# Logarithmic growth of radical penetration with dose

## Premises

**Student:** The claim is that radicals modify the wall of a deep hole to a depth that grows with the logarithm of the dose. But diffusion covers a distance proportional to the square root of time, and at constant supply the dose is proportional to time. Why should I not expect a square root?

**Lecturer:** Both laws follow from one balance equation. The logarithm comes from a wall loss that does not saturate. These are the premises.

1. **Geometry.** The hole is a circular cylinder of constant diameter $d$. The depth $z$ is measured from the mouth, and the hole is semi-infinite until we give it a bottom.
2. **Flight.** Radicals fly straight from wall to wall without colliding in the gas. Those that survive a wall collision are re-emitted at once with the cosine law. The gas is Maxwellian at the uniform wall temperature, with mean speed $\bar v$ and number density $n(z,t)$, so the wall receives $\Gamma=n\bar v/4$ radicals per unit area and time.
3. **Continuum.** Axial transport obeys a diffusion equation with a local wall loss. Its coefficient $D$ is that of the random walk in an infinite tube without loss, and the loss probability per collision is small compared with 1.
4. **Modification.** The wall has $N_s$ sites per unit area, of which a fraction $\theta$ is modified. An arriving radical modifies a site, and is consumed, with probability $s(1-\theta)$, where $s$ is constant. A modified site stays modified.
5. **Recombination.** An arriving radical is lost by recombination with a constant probability $r$, the same on bare and modified sites. Recombination leaves $\theta$ unchanged, and the molecules formed take no further part.
6. **Exposure.** At $t=0$ the wall is bare and the hole is empty. The density at the mouth is prescribed and lasts a finite time. The coverage is read after the last radicals have left or been lost.

The fluence on the wall at depth $z$ and the mouth fluence, which is our dose, are defined by

$$\Phi(z)=\int_0^\infty\Gamma(z,t)\,\mathrm dt,\qquad Q=\Phi(0).$$

Both count arrivals per unit wall area, including repeated arrivals of the same radical. We require $\Phi$ to stay bounded as $z\to\infty$.

## The diffusion coefficient

**Student:** With no collisions in the gas, a radical emitted almost parallel to the axis can fly arbitrarily far. I doubt that such a walk has a finite diffusion coefficient.

**Lecturer:** Then we compute the variance of one step. Let $\psi$, between $0$ and $\pi$, be the angle between the flight and the axis. Let $\chi$, between $-\pi/2$ and $\pi/2$, be the angle between the inward wall normal and the projection of the flight on the cross-section. The cosine of the angle between flight and normal is $\sin\psi\cos\chi$, and the element of solid angle is $\sin\psi\,\mathrm d\psi\,\mathrm d\chi$. The normalised cosine law is therefore

$$\mathrm dP=\frac1\pi\sin^2\psi\,\cos\chi\,\mathrm d\psi\,\mathrm d\chi .$$

The projected flight is a chord of length $d\cos\chi$. The flight itself has length $\ell=d\cos\chi/\sin\psi$, and its axial part is $\zeta=d\cos\chi\cot\psi$. The mean of $\zeta$ vanishes by symmetry, and

$$\langle\ell\rangle=\frac d\pi\int_{-\pi/2}^{\pi/2}\cos^2\chi\,\mathrm d\chi\int_0^\pi\sin\psi\,\mathrm d\psi=\frac d\pi\cdot\frac\pi2\cdot2=d,$$

$$\langle\zeta^2\rangle=\frac{d^2}\pi\int_{-\pi/2}^{\pi/2}\cos^3\chi\,\mathrm d\chi\int_0^\pi\cos^2\psi\,\mathrm d\psi=\frac{d^2}\pi\cdot\frac43\cdot\frac\pi2=\frac{2d^2}3 .$$

The weight $\sin^2\psi$ cancels the divergence of $\cot^2\psi$, so your long flights leave the variance finite.

**Student:** That is a variance per step. A diffusion coefficient needs the time per step as well.

**Lecturer:** If $f(v)$ is the normalised speed distribution in the gas, the radicals leaving the wall have the flux-weighted distribution $vf(v)/\bar v$, independent of direction. The mean of $1/v$ over it is $1/\bar v$, so the mean flight time is $\tau=\langle\ell\rangle/\bar v=d/\bar v$. Successive steps are independent and their variances add. After a long time $t$ the variance is $(t/\tau)\langle\zeta^2\rangle$, and equating this to $2Dt$ gives the Knudsen coefficient

$$D=\frac{\langle\zeta^2\rangle}{2\tau}=\frac{\bar v d}{3}.\tag{1}$$

## An equation for the fluence

**Lecturer:** A slice of thickness $\mathrm dz$ has volume $(\pi d^2/4)\,\mathrm dz$ and wall area $\pi d\,\mathrm dz$, so the wall area per volume is $4/d$. Each collision removes a radical with probability $r+s(1-\theta)$. The balances for radicals and for sites are

$$\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial z^2}-\frac4d\left[r+s(1-\theta)\right]\Gamma,\tag{2}$$

$$N_s\frac{\partial\theta}{\partial t}=s(1-\theta)\Gamma.\tag{3}$$

**Student:** These are coupled and nonlinear, and the supply may be pulsed. You cannot set the time derivative in (2) to zero without a further premise.

**Lecturer:** We keep it and integrate over the whole exposure. Start with (3). Dividing by $N_s(1-\theta)$ gives $-\partial\ln(1-\theta)/\partial t=s\Gamma/N_s$. The wall starts bare, so the final coverage is

$$\theta_f(z)=1-\exp\left[-\frac{s\Phi(z)}{N_s}\right].\tag{4}$$

Now integrate (2) from $t=0$ to $\infty$, term by term. The left side gives the final density minus the initial density, and both vanish by premise 6. Since $n=4\Gamma/\bar v$, equation (1) gives $Dn=(4d/3)\Gamma$, and the diffusion term becomes $(4d/3)\,\mathrm d^2\Phi/\mathrm dz^2$. The recombination term becomes $-(4/d)\,r\Phi$, because $r$ is constant. By (3), the modification term is a time derivative and becomes $-(4/d)N_s\theta_f$. Multiplying by $d/4$, we obtain

$$\frac{d^2}{3}\frac{\mathrm d^2\Phi}{\mathrm dz^2}=r\Phi+N_s\theta_f .\tag{5}$$

Neither the mean speed nor the shape of the pulse appears in (4) and (5). Two exposures with the same $Q$ therefore leave the same coverage profile.

## The logarithm

**Student:** The right side of (5) has two terms. What does it mean to say that recombination dominates, when their ratio changes with depth?

**Lecturer:** The ratio has a bound that holds at every depth. For $u\ge0$ we have $1-e^{-u}\le u$, so (4) gives $N_s\theta_f\le s\Phi$ and

$$\frac{N_s\theta_f}{r\Phi}\le\beta,\qquad\beta\equiv\frac sr .$$

We say that recombination dominates when $\beta\ll1$. Drop the second term for now; we shall bound its effect afterwards. Then

$$\frac{\mathrm d^2\Phi}{\mathrm dz^2}=\frac{\Phi}{\lambda^2},\qquad\lambda=\frac{d}{\sqrt{3r}}.\tag{6}$$

The solutions are combinations of $e^{-z/\lambda}$ and $e^{z/\lambda}$. Boundedness excludes the second, and the mouth fixes the amplitude of the first:

$$\Phi(z)=Q\,e^{-z/\lambda}.\tag{7}$$

**Student:** That is positive everywhere, so some modification occurs at every depth. I see no penetration depth in it.

**Lecturer:** We define one by choosing a coverage $\theta_*$ between 0 and 1. The penetration depth $z_*$ is the depth at which $\theta_f=\theta_*$. By (4), this coverage needs the local fluence

$$Q_*=\frac{N_s}{s}\,u_*,\qquad u_*=-\ln(1-\theta_*).\tag{8}$$

For $Q>Q_*$, set (7) equal to $Q_*$ and take the logarithm. Writing $z_{\log}$ for the depth obtained in this way, we have

$$\boxed{z_{\log}=\frac{d}{\sqrt{3r}}\,\ln\frac{Q}{Q_*}}\tag{9}$$

With any fixed unit of fluence $Q_1$, this is $\lambda\ln(Q/Q_1)$ plus the constant $\lambda\ln(Q_1/Q_*)$. The site density, the reaction probability and the chosen coverage enter through that constant and leave the slope unchanged. Subtracting (9) at two doses gives

$$z_{\log}(10Q)-z_{\log}(Q)=\frac{d}{\sqrt{3r}}\,\ln10 .\tag{10}$$

Each decade of dose adds 2.30 times $d/\sqrt{3r}$. Conversely, an extra depth $\Delta z$ costs a factor $e^{\Delta z/\lambda}$ in dose.

**Student:** I could choose a different coverage from yours. Would we then disagree about how far the front has moved?

**Lecturer:** We would agree. Eliminating $Q$ between (7) and (9) and inserting the result in (4) gives

$$\theta_f(z)=1-\exp\left[-u_*\,e^{-(z-z_{\log})/\lambda}\right].$$

The dose enters through $z-z_{\log}$, so raising it translates the profile without changing its shape. By (8) and (9), the distance between a high coverage $\theta_h$ and a low coverage $\theta_l$, once both occur inside the hole, is

$$w=\lambda\ln\frac{\ln(1-\theta_h)}{\ln(1-\theta_l)},\tag{11}$$

which is independent of dose.

## Restoring the radicals consumed by modification

**Student:** You dropped the very term that modifies the wall. A small error in a decay rate accumulates with distance, so after many decades (9) might be wrong by any amount.

**Lecturer:** We can solve (5) with that term in place. Put $u=s\Phi/N_s$ and $x=z/\lambda$, and let a prime denote $\mathrm d/\mathrm dx$. Multiplying (5) by $s/(rN_s)$ gives

$$u''=u+\beta\left(1-e^{-u}\right),\qquad u(0)=u_0=\frac{sQ}{N_s}.\tag{12}$$

The right side is positive for $u>0$, so $u$ is convex. A bounded convex function on a half-line cannot increase, and its slope tends to zero. It therefore approaches a limit. That limit is zero, because otherwise $u''$ would stay above a positive constant and $u$ would be unbounded.

Multiply (12) by $2u'$ and integrate, using $u=u'=0$ at infinity:

$$u'^2=u^2+2\beta g(u),\qquad g(u)=\int_0^u\left(1-e^{-y}\right)\mathrm dy=u-1+e^{-u}.$$

Take the negative root, since $u$ decreases. Separating variables between the mouth, where $u=u_0$, and the front, where $u=u_*$, gives

$$z_*=\lambda\int_{u_*}^{u_0}\frac{\mathrm du}{\sqrt{u^2+2\beta g(u)}}.\tag{13}$$

At $\beta=0$ the integral is $\ln(u_0/u_*)=\ln(Q/Q_*)$, which reproduces (9).

**Student:** An unevaluated integral does not yet tell me the gain per decade.

**Lecturer:** The dose appears in its upper limit, and $\mathrm du_0/\mathrm d\ln Q=u_0$. Differentiation therefore gives

$$\frac{\mathrm dz_*}{\mathrm d\ln Q}=\frac{\lambda}{\sqrt{1+2\beta g(u_0)/u_0^2}}.\tag{14}$$

For $y>0$ the integrand $1-e^{-y}$ of $g$ is positive and smaller than both $y$ and 1. Hence $0<g(u)<u^2/2$ and $g(u)<u$. The first upper bound makes $2\beta g(u_0)/u_0^2$ smaller than $\beta$. The second makes it smaller than $2\beta/u_0=2N_s/(rQ)$. Define

$$\varepsilon(Q)=\min\left(\frac sr,\ \frac{2N_s}{rQ}\right).$$

The slope (14) lies between $\lambda/\sqrt{1+\varepsilon}$ and $\lambda$. Since $\varepsilon$ does not increase with $Q$, integration over a decade gives

$$\frac{\lambda\ln10}{\sqrt{1+\varepsilon(Q)}}<z_*(10Q)-z_*(Q)<\lambda\ln10 .\tag{15}$$

Either of two conditions thus brings the gain close to (10). One is $s\ll r$. The other is $rQ\gg N_s$, which says that at the mouth many more radicals have recombined than there are sites to modify.

**Student:** Each decade still falls a little short. The shortfalls could add up without limit.

**Lecturer:** Their sum is bounded. Subtract (13) from (9), with the logarithm written as the integral of $1/u$:

$$z_{\log}-z_*=\lambda\,\delta(u_0),\qquad\delta(u_0)=\int_{u_*}^{u_0}\left[1-\frac1{\sqrt{1+2\beta g(u)/u^2}}\right]\frac{\mathrm du}{u}.$$

The convex function $(1+y)^{-1/2}$ lies above its tangent $1-y/2$. The integrand is therefore positive and at most $\beta g(u)/u^3$, which is less than $\beta/u^2$. Integrating this bound gives

$$0<z_{\log}-z_*<\frac{\lambda\beta}{u_*}\tag{16}$$

at every dose above $Q_*$. Being increasing and bounded, $\delta(u_0)$ tends to a limit $\delta_\infty$. The part of the integral beyond $u_0$ is less than $\beta/u_0=N_s/(rQ)$, so

$$z_*=\lambda\ln\frac{Q}{Q_*}-\lambda\delta_\infty+\eta,\qquad0<\eta<\frac{\lambda N_s}{rQ}.\tag{17}$$

At large dose, the consumption of radicals by modification changes the additive constant and leaves the coefficient of the logarithm at $d/\sqrt{3r}$.

## The role of recombination

**Student:** Then where is my square root? You said that it follows from the same balance.

**Lecturer:** Set $r=0$ in (5). The equation becomes $\mathrm d^2u/\mathrm dz^2=(3s/d^2)(1-e^{-u})$, with first integral $(\mathrm du/\mathrm dz)^2=(6s/d^2)\,g(u)$. Thus

$$z_*=\frac{d}{\sqrt{6s}}\int_{u_*}^{u_0}\frac{\mathrm du}{\sqrt{g(u)}}.$$

Because $g(u)/u\to1$, l'Hôpital's rule shows that the ratio of the integral to $2\sqrt{u_0}$ tends to 1. At large dose, therefore,

$$z_*\sim d\sqrt{\frac{2Q}{3N_s}}\qquad(r=0).$$

The two laws differ because of the two terms on the right of (5). The term $N_s\theta_f$ cannot exceed $N_s$, so a saturated wall stops consuming radicals. The term $r\Phi$ grows with the fluence, so a recombining wall keeps removing a fixed fraction of the arrivals behind the front.

**Student:** That relied on premise 5. Suppose modification changes the recombination probability.

**Lecturer:** Let it be $r_b$ on bare sites and $r_m>0$ on modified sites. The loss probability per collision is then

$$r_b(1-\theta)+r_m\theta+s(1-\theta)=r_m+(s+r_b-r_m)(1-\theta).$$

By (3), the time integral of $(1-\theta)\Gamma$ is $N_s\theta_f/s$. We recover (12), with $\lambda=d/\sqrt{3r_m}$ and $\beta=(s+r_b-r_m)/r_m$. This $\beta$ can be negative, but it exceeds $-1$, so the right side of (12) stays positive and (13) and (14) still hold. Since $g(u_0)/u_0^2\to0$, the slope at large dose is $d/\sqrt{3r_m}$ and is set by the modified wall. Equal probabilities on the two kinds of site reduce $\beta$ to $s/r$, so that $s\ll r$ gives the logarithm from the threshold $Q_*$ onward.

## A hole with a bottom

**Student:** You discarded the growing exponential by sending the hole to infinity. A hole with a bottom returns radicals towards the front.

**Lecturer:** Return to (6) and place a flat bottom at $z=L$, with the same recombination probability $r$. As its boundary condition we take the diffusive flux to equal the loss there, $-D\,\partial n/\partial z=r\Gamma$. Integration over time gives $-(4d/3)\,\mathrm d\Phi/\mathrm dz=r\Phi$, or

$$-\lambda\frac{\mathrm d\Phi}{\mathrm dz}=\kappa\Phi\quad\text{at }z=L,\qquad\kappa=\frac{\sqrt{3r}}4 .$$

For $\Phi=Ae^{-z/\lambda}+Be^{z/\lambda}$ this requires $B=\rho Ae^{-2L/\lambda}$, where $\rho=(1-\kappa)/(1+\kappa)$ lies between 0 and 1. With $A+B=Q$,

$$\Phi(z)=Q\,e^{-z/\lambda}\,\frac{1+\rho\,e^{-2(L-z)/\lambda}}{1+\rho\,e^{-2L/\lambda}}.\tag{18}$$

This decreases all the way to the bottom. For $\Phi(L)<Q_*<Q$ there is thus one depth $z_L$ at which $\Phi=Q_*$. Taking logarithms,

$$z_L-z_{\log}=\lambda\ln\frac{1+\rho\,e^{-2(L-z_L)/\lambda}}{1+\rho\,e^{-2L/\lambda}}.$$

The numerator exceeds the denominator, the denominator exceeds 1, and $\ln(1+y)<y$ for $y>0$. Hence

$$0<z_L-z_{\log}<\lambda\,e^{-2(L-z_L)/\lambda}.\tag{19}$$

The range of (9) is now specified: premises 1 to 6, a dose above $Q_*$, $s\ll r$, and a front several lengths $\lambda$ above the bottom. Inequalities (16) and (19) bound the effects of the last two conditions, each taken separately.

## Nitrogen atoms in a silicon-lined hole

**Student:** What depth does a decade of dose buy when nitrogen atoms nitride a narrow hole?

**Lecturer:** Take a silicon-lined hole with $d$ = 50 nm, and represent nitridation as the filling of one layer of sites. We assume a recombination probability $r$ = 0.001, a reaction probability $s$ = 0.0001 and a site density $N_s$ = 5 × 10¹⁴ cm⁻². These are assumed parameters, so the results belong to the model and are not properties of silicon. We place the front at $\theta_*$ = 0.5.

Equation (6) gives $\lambda$ = 913 nm, or 18.3 diameters. Equation (8) gives $u_*$ = 0.693 and $Q_*$ = 3.47 × 10¹⁸ cm⁻². By (10), each decade of dose adds **2102 nm**, or 42.0 diameters. By (11), the coverage falls from 0.9 to 0.1 over a distance of 2816 nm.

**Student:** Your parameters give $\beta$ = 0.100, which is not zero. How does (9) compare with the integral (13)?

**Lecturer:** For the semi-infinite hole, three doses a decade apart give these depths.

| $Q$ (cm⁻²) | $z_{\log}$ from (9) (nm) | $z_*$ from (13) (nm) | $z_{\log}-z_*$ (nm) |
|---|---|---|---|
| 1.0 × 10¹⁹ | 967 | 935 | 32.0 |
| 1.0 × 10²⁰ | 3069 | 3008 | 61.6 |
| 1.0 × 10²¹ | 5171 | 5106 | 65.6 |

The integral gives a gain of 2072 nm in the first decade and 2098 nm in the second. These exceed the lower bounds from (15), 2004 nm and 2092 nm respectively, and both are below 2102 nm. The difference in the last column tends to the constant $\lambda\delta_\infty$ = 66.1 nm of (17), which is within the bound of 132 nm from (16).

All four curves of depth against dose approach the same slope, 2102 nm per decade. They show (9) and (13), drawn as zero below $Q_*$, for our $\beta$ = 0.1 and for $\beta$ = 10, obtained by raising $s$ with $d$, $r$, $N_s$ and $\theta_*$ held fixed. At the smaller $\beta$ the integral nearly coincides with the logarithm; at the larger it first climbs more slowly and then runs parallel to it, lower by the constant $\lambda\delta_\infty$ of (17).

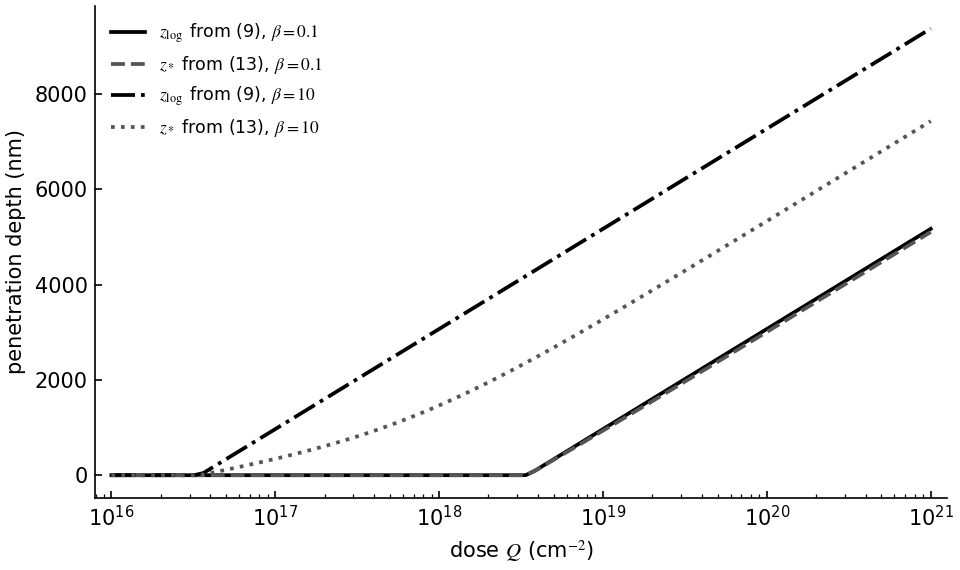

**Student:** And if the hole ends, and I want to push the front further down?

**Lecturer:** With a bottom at an assumed depth of 8000 nm, equation (18) puts the front at the largest dose 1.8 nm deeper than (9) does. To advance the front by a further 1000 nm according to (9), you must multiply the dose by $e^{\Delta z/\lambda}$ = 2.99.